\section*{Maxwell--Wagner relaxation of a bilayer gate dielectric}

\subsection*{Premises and conventions}

Two planar layers lie between a gate at $x=0$ and a substrate at $x=d_1+d_2$. Layer 1 fills $0<x<d_1$ and layer 2 fills $d_1<x<d_1+d_2$. Fields and current densities count as positive along $+x$, from gate to substrate. Units are SI. Capacitances, conductances and sheet charges are per unit area.

\begin{enumerate}
\item All quantities depend on $x$ and $t$ alone. The field is quasistatic, $E=-\partial\varphi/\partial x$, with $\varphi$ the electric potential.
\item Each layer is homogeneous and linear: $D=\varepsilon_i E$, with a constant absolute permittivity $\varepsilon_i>0$.
\item Conduction is ohmic: $j=\sigma_i E$, with a constant conductivity $\sigma_i>0$. There is no other transport of charge.
\item Gate and substrate are ideal conductors, with no field inside. They supply or take up whatever current the adjacent layer carries.
\item The electrodes have equal work functions and there are no dipole layers. The gate voltage $V$, the potential of the gate minus that of the substrate, is therefore the potential drop across the two layers.
\item The interface at $x=d_1$ has zero thickness and can hold a free sheet charge $Q$.
\item For $t<0$ the voltage is zero and there is no free charge in the layers or at the interface.
\end{enumerate}

The results below hold under these premises.

\subsection*{The field in each layer is uniform}

Let $\rho$ be the free volume charge density. Inside layer $i$, Gauss's law and charge conservation read
\begin{equation}
\varepsilon_i\frac{\partial E}{\partial x}=\rho,
\qquad
\frac{\partial\rho}{\partial t}=-\sigma_i\frac{\partial E}{\partial x}.
\end{equation}
Eliminating $\partial E/\partial x$ gives
\begin{equation}
\frac{\partial\rho}{\partial t}=-\frac{\rho}{\tau_i},
\qquad
\tau_i=\frac{\varepsilon_i}{\sigma_i},
\label{eq:mw-bulk}
\end{equation}
which defines the dielectric relaxation time $\tau_i$ of the layer. The solution is the initial density multiplied by $e^{-t/\tau_i}$. By premise 7 the initial density is zero, so $\rho$ stays zero. Hence $\partial E/\partial x=0$, and each layer has a uniform field, $E_1(t)$ or $E_2(t)$.

\subsection*{Fields at a given interface charge}

Integrating the field from gate to substrate gives
\begin{equation}
E_1d_1+E_2d_2=V.
\label{eq:mw-voltage}
\end{equation}
Gauss's law for a thin box enclosing the interface gives
\begin{equation}
\varepsilon_2E_2-\varepsilon_1E_1=Q.
\label{eq:mw-gauss}
\end{equation}
The same box gains charge at the rate $\sigma_1E_1$ from layer 1 and loses it at the rate $\sigma_2E_2$ to layer 2:
\begin{equation}
\frac{dQ}{dt}=\sigma_1E_1-\sigma_2E_2.
\label{eq:mw-balance}
\end{equation}
These are three equations for $E_1$, $E_2$ and $Q$. Define the abbreviations
\begin{equation}
A=\varepsilon_1d_2+\varepsilon_2d_1,
\qquad
B=\sigma_1d_2+\sigma_2d_1,
\qquad
M=\sigma_1\varepsilon_2-\sigma_2\varepsilon_1.
\end{equation}
Both $A$ and $B$ are positive. The mismatch $M=\sigma_1\sigma_2(\tau_2-\tau_1)$ can have either sign.

Multiply \eqref{eq:mw-voltage} by $\varepsilon_2$ and subtract $d_2$ times \eqref{eq:mw-gauss}; this removes $E_2$. Multiply \eqref{eq:mw-voltage} by $\varepsilon_1$ and add $d_1$ times \eqref{eq:mw-gauss}; this removes $E_1$. The results are
\begin{equation}
E_1=\frac{\varepsilon_2V-d_2Q}{A},
\qquad
E_2=\frac{\varepsilon_1V+d_1Q}{A}.
\label{eq:mw-fields}
\end{equation}
At fixed voltage, positive interface charge thus lowers $E_1$ and raises $E_2$.

\subsection*{The relaxation time}

Insert \eqref{eq:mw-fields} into \eqref{eq:mw-balance} and collect the terms in $V$ and in $Q$:
\begin{equation}
\frac{dQ}{dt}
=\frac{\sigma_1(\varepsilon_2V-d_2Q)-\sigma_2(\varepsilon_1V+d_1Q)}{A}
=\frac{MV-BQ}{A}.
\label{eq:mw-rate}
\end{equation}
Multiplication by $A/B$ gives a first-order relaxation equation, valid for any $V(t)$:
\begin{equation}
\tau\frac{dQ}{dt}+Q=\frac{M}{B}\,V.
\label{eq:mw-ode}
\end{equation}
Its time constant is the Maxwell--Wagner relaxation time
\begin{equation}
\boxed{\;\tau=\frac{A}{B}
=\frac{\varepsilon_1d_2+\varepsilon_2d_1}{\sigma_1d_2+\sigma_2d_1}\;}
\label{eq:mw-tau}
\end{equation}
It does not depend on $V$, and it is unchanged when both thicknesses are scaled by the same factor.

Divide numerator and denominator by $d_1d_2$. With the layer capacitances $C_i=\varepsilon_i/d_i$ and conductances $G_i=\sigma_i/d_i$,
\begin{equation}
\tau=\frac{C_1+C_2}{G_1+G_2}.
\end{equation}
The sums arise because the source fixes the potentials of both electrodes. By \eqref{eq:mw-fields}, an added charge $\delta Q$ raises the interface potential $E_2d_2$ by $\delta Q/(C_1+C_2)$, and this rise drives charge away through both conductances at once.

Substituting $\varepsilon_i=\sigma_i\tau_i$ in \eqref{eq:mw-tau} gives a third form,
\begin{equation}
\tau=w_1\tau_1+w_2\tau_2,
\qquad
w_1=\frac{\sigma_1d_2}{B},
\qquad
w_2=\frac{\sigma_2d_1}{B}.
\label{eq:mw-mean}
\end{equation}
The weights are positive and add up to one, so $\tau$ lies between $\tau_1$ and $\tau_2$. Since $w_1/w_2=G_1/G_2$, the layer of larger conductance has the larger weight. In the limit $\sigma_2\to0$, the time $\tau_2$ diverges, but \eqref{eq:mw-tau} tends to the finite value $\tau_1(1+C_2/C_1)$: the interface then charges through layer 1.

\subsection*{Constant gate voltage}

Let the voltage step at $t=0$ from zero to a constant $V\neq0$. Treat the step as the limit of a short ramp. The right side of \eqref{eq:mw-rate} stays bounded during the ramp, so the charge gained vanishes with the ramp's duration. Hence $Q(0^+)=0$, and \eqref{eq:mw-fields} gives
\begin{equation}
E_1(0^+)=\frac{\varepsilon_2V}{A},
\qquad
E_2(0^+)=\frac{\varepsilon_1V}{A}.
\label{eq:mw-initial}
\end{equation}
The initial fields satisfy $\varepsilon_1E_1=\varepsilon_2E_2$: the voltage is divided capacitively.

For $t>0$, put $Q_\infty=MV/B$. By \eqref{eq:mw-ode}, the product $(Q-Q_\infty)e^{t/\tau}$ has zero time derivative. It therefore keeps its initial value $-Q_\infty$, and
\begin{equation}
Q(t)=Q_\infty\left(1-e^{-t/\tau}\right),
\qquad
Q_\infty=\frac{\sigma_1\varepsilon_2-\sigma_2\varepsilon_1}{\sigma_1d_2+\sigma_2d_1}\,V.
\label{eq:mw-charge}
\end{equation}
The final fields follow from \eqref{eq:mw-fields} with $Q=Q_\infty$. Expanding the products shows that $\varepsilon_2B-d_2M=\sigma_2A$ and $\varepsilon_1B+d_1M=\sigma_1A$, so
\begin{equation}
E_{1\infty}=\frac{\sigma_2V}{B},
\qquad
E_{2\infty}=\frac{\sigma_1V}{B}.
\label{eq:mw-final}
\end{equation}
The voltage is now divided resistively, and both layers carry the same current density
\begin{equation}
J_\infty=\sigma_1E_{1\infty}=\sigma_2E_{2\infty}=GV,
\qquad
G=\frac{\sigma_1\sigma_2}{B}.
\label{eq:mw-leak}
\end{equation}
Inserting \eqref{eq:mw-charge} into \eqref{eq:mw-fields} gives the passage between the two divisions:
\begin{equation}
E_1(t)=E_{1\infty}+\frac{d_2Q_\infty}{A}\,e^{-t/\tau},
\qquad
E_2(t)=E_{2\infty}-\frac{d_1Q_\infty}{A}\,e^{-t/\tau}.
\label{eq:mw-transient}
\end{equation}

\subsection*{When the interface stays neutral}

In the steady state $\varepsilon_iE_{i\infty}=\tau_iJ_\infty$. Gauss's law \eqref{eq:mw-gauss} then becomes
\begin{equation}
Q_\infty=(\tau_2-\tau_1)J_\infty.
\label{eq:mw-steady}
\end{equation}
For $V\neq0$ the current $J_\infty$ is not zero. Therefore
\begin{equation}
Q_\infty=0
\quad\Longleftrightarrow\quad
\frac{\varepsilon_1}{\sigma_1}=\frac{\varepsilon_2}{\sigma_2}.
\end{equation}
In this matched case $Q$ is zero at all times, and the fields take their final values at once. Otherwise $Q_\infty$ is positive when the current flows from the layer of shorter $\tau_i$ into the layer of longer $\tau_i$. Reversing $V$ reverses its sign.

\subsection*{Current in the gate lead}

By Gauss's law and premise 4, the gate carries the sheet charge $\varepsilon_1E_1$. The lead supplies both the change of this charge and the conduction current into layer 1, so its current per unit gate area is
\begin{equation}
J=\sigma_1E_1+\varepsilon_1\frac{dE_1}{dt}
=\sigma_2E_2+\varepsilon_2\frac{dE_2}{dt}.
\label{eq:mw-lead}
\end{equation}
The second equality follows by differentiating \eqref{eq:mw-gauss} and using \eqref{eq:mw-balance}. During the step itself the lead delivers the charge $\varepsilon_1E_1(0^+)=C_{\mathrm{hf}}V$, where
\begin{equation}
C_{\mathrm{hf}}=\frac{\varepsilon_1\varepsilon_2}{A}=\frac{C_1C_2}{C_1+C_2}.
\label{eq:mw-chf}
\end{equation}
For $t>0$, insert \eqref{eq:mw-transient} into \eqref{eq:mw-lead}:
\begin{equation}
J=J_\infty+\left(\sigma_1-\frac{\varepsilon_1}{\tau}\right)\frac{d_2Q_\infty}{A}\,e^{-t/\tau}.
\end{equation}
The bracket equals $(\sigma_1A-\varepsilon_1B)/A=d_1M/A$. With $Q_\infty=MV/B$ and $\tau=A/B$,
\begin{equation}
J(t)=GV+\frac{\Delta C\,V}{\tau}\,e^{-t/\tau},
\qquad
\Delta C=\frac{d_1d_2M^2}{AB^2}.
\label{eq:mw-current}
\end{equation}
The decaying term integrates over $t>0$ to the charge $\Delta C\,V$. Since $\Delta C$ contains $M^2$, the magnitude of the current falls towards its steady value for either sign of a nonzero mismatch.

\subsection*{Apparent permittivity}

Now let $V$, $Q$, $E_1$ and $J$ denote complex amplitudes of a steady oscillation with time factor $e^{\mathrm{i}\omega t}$. Equation \eqref{eq:mw-rate} gives $Q=MV/(B+\mathrm{i}\omega A)$. Equation \eqref{eq:mw-fields} then gives $E_1=(\sigma_2+\mathrm{i}\omega\varepsilon_2)V/(B+\mathrm{i}\omega A)$, and \eqref{eq:mw-lead} gives the admittance
\begin{equation}
Y=\frac{J}{V}
=\frac{(\sigma_1+\mathrm{i}\omega\varepsilon_1)(\sigma_2+\mathrm{i}\omega\varepsilon_2)}{B+\mathrm{i}\omega A}.
\end{equation}
Define the complex capacitance by $Y=G+\mathrm{i}\omega C(\omega)$. Subtracting $G$ over the common denominator $B^2(1+\mathrm{i}\omega\tau)$ leaves
\begin{equation}
C(\omega)=\frac{C_{\mathrm{lf}}+\mathrm{i}\omega\tau C_{\mathrm{hf}}}{1+\mathrm{i}\omega\tau},
\qquad
C_{\mathrm{lf}}=\frac{\sigma_1^2\varepsilon_2d_2+\sigma_2^2\varepsilon_1d_1}{B^2}.
\end{equation}
In $AB^2(C_{\mathrm{lf}}-C_{\mathrm{hf}})$ the terms in $d_1^2$ and $d_2^2$ cancel, and the rest is $d_1d_2M^2$. Thus $C_{\mathrm{lf}}=C_{\mathrm{hf}}+\Delta C$, and
\begin{equation}
C(\omega)=C_{\mathrm{hf}}+\frac{\Delta C}{1+\mathrm{i}\omega\tau}.
\label{eq:mw-debye}
\end{equation}
The apparent relative permittivity of the stack is $\kappa(\omega)=(d_1+d_2)C(\omega)/\varepsilon_0$, with $\varepsilon_0$ the vacuum permittivity. For $M\neq0$ it depends on frequency although $\varepsilon_1$ and $\varepsilon_2$ do not. The loss part, $-\mathrm{Im}\,C=\Delta C\,\omega\tau/(1+\omega^2\tau^2)$, peaks at $\omega\tau=1$, because $2\omega\tau\le1+\omega^2\tau^2$ with equality there.

\subsection*{Illustration: HfO$_2$ on SiO$_2$}

Take a model stack obeying premises 1--7. Layer 1 stands for HfO$_2$, with $d_1=4$~nm, and layer 2 for SiO$_2$, with $d_2=2$~nm. The relative permittivities are assumed to be $20$ and $4$, respectively. The conductivities are assumed to be $\sigma_1=1.0 \times 10^{-11}$~S/m and $\sigma_2=1.0 \times 10^{-13}$~S/m. All results below belong to this model and are not measured properties of the two oxides. The gate is stepped to $V=1$~V and held there.

Equation \eqref{eq:mw-bulk} gives $\tau_1=17.7$~s and $\tau_2=354$~s. Equation \eqref{eq:mw-tau} gives
\begin{equation}
\tau=24.3\ \mathrm{s}.
\end{equation}
This lies closer to $\tau_1$ than to $\tau_2$, since the HfO$_2$ layer has the weight $w_1=0.980$ in \eqref{eq:mw-mean}.

By \eqref{eq:mw-initial} and \eqref{eq:mw-final}, the field in the HfO$_2$ layer falls from $0.0714$~V/nm to $0.00490$~V/nm. The field in the SiO$_2$ layer rises from $0.357$~V/nm to $0.490$~V/nm, a factor of $1.37$, at unchanged gate voltage.

The two fields move apart as the interface charges, until the SiO$_2$ layer carries nearly the whole voltage. The plot follows them by \eqref{eq:mw-transient} for this stack at $V=1$~V, from the capacitive division at $t=0^+$ towards the resistive one. Both relax with the same time constant, and at the marked time $\tau=24.3$~s each has completed 63\% of its change.

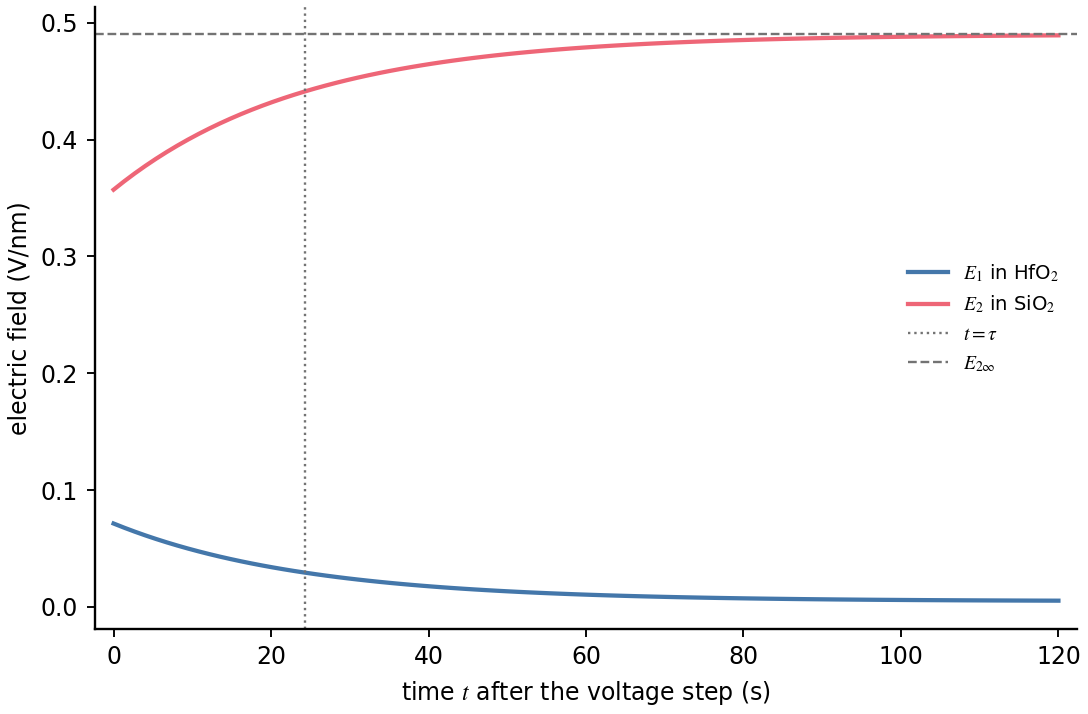

The lead current \eqref{eq:mw-current} starts at $2.30 \times 10^{-4}$~A/m$^2$ and decays to $J_\infty=4.90 \times 10^{-5}$~A/m$^2$. The capacitances are $C_{\mathrm{hf}}=0.0126$~F/m$^2$ and $\Delta C=0.00439$~F/m$^2$. By \eqref{eq:mw-debye}, the apparent relative permittivity goes from $11.5$ at low frequency to $8.57$ at high frequency, with the loss peak at $1/(2\pi\tau)=0.00655$~Hz.

Because $\tau_2>\tau_1$ and $V>0$, the interface charges positively. By \eqref{eq:mw-charge} it approaches, with the time constant $\tau$, the value $Q_\infty=0.0165$~C/m$^2$, or $1.03 \times 10^{13}$ elementary charges per cm$^2$.